# Metal or oxide after an oxygen pulse? A model of the Rh/Rh₂O₃ type

## Problem

I want to know which bulk solid the oxygen pulse and the purge of an ALD cycle favour: the metal or its sesquioxide. I use a model metal M with one oxide, M₂O₃, which has the stoichiometry of Rh against Rh₂O₃. The thermochemical parameters are assumed, so the results belong to the model and not to rhodium.

**Conditions**

- Substrate temperatures: 550 K and 700 K.
- Oxygen pulse: $p(\mathrm{O_2})$ = 10 Pa.
- Argon purge: total pressure 100 Pa, with an O₂ mole fraction of 10⁻⁹. The oxygen left from the pulse has been swept out.
- Standard pressure: $p^0$ = 10⁵ Pa.

**Assumed parameters, per mole of M₂O₃ formed from the elements**

- Standard enthalpy of formation: $\Delta H^\circ$ = −400 kJ/mol.
- Standard entropy of formation: $\Delta S^\circ$ = −270 J/(mol K).
- Both are independent of temperature.
- Uncertainty of the resulting standard free energy: ±20 kJ/mol.

**Questions**

1. At which oxygen pressure do M and M₂O₃ coexist at each temperature?
2. Which solid does each step favour?
3. In which temperature range do pulse and purge favour different solids?
4. Does the uncertainty change any answer to question 2?

## Solution

### The boundary

I first write the reaction for one metal atom:

$$\mathrm{M(s)}+\frac{y}{2}\,\mathrm{O_2(g)}\rightarrow \mathrm{MO}_y\mathrm{(s)}.$$

My premises are pure bulk solids at their standard chemical potentials, ideal-gas oxygen, and a fixed temperature and oxygen pressure at the surface. For the gas, $d\mu=(RT/p)\,dp$ at constant $T$. Integrating from $p^0$ gives

$$\mu_{\mathrm{O_2}}=\mu^\circ_{\mathrm{O_2}}+RT\ln\frac{p(\mathrm{O_2})}{p^0}.$$

Let $G_f$ be the standard free energy of formation per mole of $\mathrm{MO}_y$, at the temperature $T$:

$$G_f=\mu^\circ_{\mathrm{MO}_y}-\mu^\circ_{\mathrm M}-\frac{y}{2}\mu^\circ_{\mathrm{O_2}}.$$

The reaction free energy at the actual oxygen pressure is then

$$\Delta_rG=G_f-\frac{y}{2}RT\ln\frac{p(\mathrm{O_2})}{p^0}.$$

The metal is stable against this oxide when $\Delta_rG>0$. The two solids coexist when $\Delta_rG=0$, which gives the boundary pressure

$$p^*=p^0\exp\!\left(\frac{2G_f}{yRT}\right).$$

Below $p^*$ the metal is favoured, and above it the oxide.

### Changing to M₂O₃

One mole of M₂O₃ holds two moles of $\mathrm{MO}_{3/2}$. So $y=3/2$ and $G_f=G_2/2$, where

$$G_2=\Delta H^\circ-T\Delta S^\circ$$

is the free energy per mole of M₂O₃. The boundary becomes

$$p^*=p^0\exp\!\left(\frac{2G_2}{3RT}\right).$$

### 1. Boundary pressures

At 550 K:

- $G_2$ = (−400 kJ/mol) − (550 K)(−270 J/(mol K)) = −251.5 kJ/mol.
- $RT$ = 4.573 kJ/mol.
- $2G_2/(3RT)$ = −36.66, a pure number.
- $p^*$ = 1.19 × 10⁻¹¹ Pa.

At 700 K:

- $G_2$ = (−400 kJ/mol) − (700 K)(−270 J/(mol K)) = −211.0 kJ/mol.
- $RT$ = 5.820 kJ/mol.
- $2G_2/(3RT)$ = −24.17, a pure number.
- $p^*$ = 3.19 × 10⁻⁶ Pa.

I check the basis of the free energy here. Had I put $G_2$ in place of $G_f$ while keeping $y=3/2$, the exponent would have doubled and $p^*/p^0$ would have been squared. At 700 K that gives 1.02 × 10⁻¹⁶ Pa, which lies below the oxygen pressure of the purge and would reverse the answer for that step.

### 2. Which solid each step favours

The oxygen pressure during the purge is the mole fraction times the total pressure:

$p(\mathrm{O_2})$ = (10⁻⁹)(100 Pa) = 1.00 × 10⁻⁷ Pa.

For the driving force I use the reaction $2\mathrm{M}+\tfrac32\mathrm{O_2}\rightarrow\mathrm{M_2O_3}$. Per mole of M₂O₃,

$$\Delta_rG_2=G_2-\frac32RT\ln\frac{p(\mathrm{O_2})}{p^0}.$$

| Step | $T$ (K) | $p(\mathrm{O_2})$ (Pa) | $p^*$ (Pa) | $\Delta_rG_2$ (kJ/mol) | Favoured solid |
|---|---|---|---|---|---|
| Pulse | 550 | 10 | 1.19 × 10⁻¹¹ | −188 | M₂O₃ |
| Purge | 550 | 1.00 × 10⁻⁷ | 1.19 × 10⁻¹¹ | −62.0 | M₂O₃ |
| Pulse | 700 | 10 | 3.19 × 10⁻⁶ | −131 | M₂O₃ |
| Purge | 700 | 1.00 × 10⁻⁷ | 3.19 × 10⁻⁶ | 30.2 | M |

At 550 K both steps lie on the oxide side. For the purge to favour the metal there, its O₂ mole fraction would have to be below

$p^*/p_{\mathrm{tot}}$ = (1.19 × 10⁻¹¹ Pa)/(100 Pa) = 1.19 × 10⁻¹³.

At 700 K the pulse favours oxidation and the purge favours decomposition of the oxide into metal and O₂.

### 3. The temperature range between the two boundaries

At fixed oxygen pressure I set $\Delta_rG_2=0$ and solve for the temperature:

$$T^*=\frac{\Delta H^\circ}{\Delta S^\circ+\frac32R\ln[p(\mathrm{O_2})/p^0]}.$$

Here $\Delta S^\circ<0$ and $p(\mathrm{O_2})<p^0$, so the denominator is negative. Since $\Delta H^\circ<0$ as well, $T^*$ is positive. The slope of $\Delta_rG_2$ with temperature is minus the denominator, hence positive, and the metal is favoured above $T^*$.

For the pulse:

- Denominator: −384.9 J/(mol K).
- $T^*$ = (−400 kJ/mol)/(−384.9 J/(mol K)) = 1039 K.

For the purge:

- Denominator: −614.6 J/(mol K).
- $T^*$ = (−400 kJ/mol)/(−614.6 J/(mol K)) = 650.8 K.

This divides the temperature scale of the model into three ranges:

- Below 650.8 K, pulse and purge both favour M₂O₃.
- Between 650.8 K and 1039 K, the pulse favours M₂O₃ and the purge favours M.
- Above 1039 K, both favour M.

At which temperatures does the boundary pressure lie between the oxygen pressures of purge and pulse? The plot shows $p^*$ against temperature for $\Delta H^\circ$ = −400 kJ/mol and $\Delta S^\circ$ = −270 J/(mol K), with horizontal lines at 1.00 × 10⁻⁷ Pa for the purge and 10 Pa for the pulse. The curve crosses the purge line at 650.8 K and the pulse line at 1039 K; between these crossings the purge lies below the curve, on the metal side, and the pulse above it, on the oxide side.

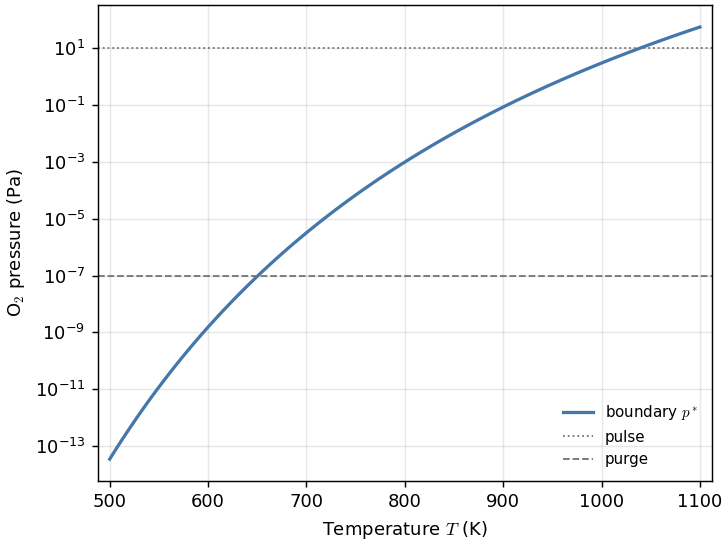

### 4. Effect of the uncertainty

An error $\delta$ in $G_2$ shifts $\Delta_rG_2$ by the same $\delta$ and multiplies $p^*$ by $\exp[2\delta/(3RT)]$. For $\delta$ = +20 kJ/mol the factor is 18.5 at 550 K and 9.88 at 700 K. A negative error of the same size divides $p^*$ by these factors.

An assignment in the table changes when the error reverses the sign of $\Delta_rG_2$. The smallest magnitude in the table is 30.2 kJ/mol, for the purge at 700 K. It exceeds 20 kJ/mol, so all four assignments stand.

## Result

For the model pair, the boundary lies at 1.19 × 10⁻¹¹ Pa of O₂ at 550 K and at 3.19 × 10⁻⁶ Pa at 700 K. The oxygen pulse favours the oxide at both temperatures. The purge favours the oxide at 550 K and the metal at 700 K.

These statements give the direction of the reaction between bulk solids. $\Delta_rG$ contains no rate constant, so how far the film converts within one pulse or purge does not follow from this balance.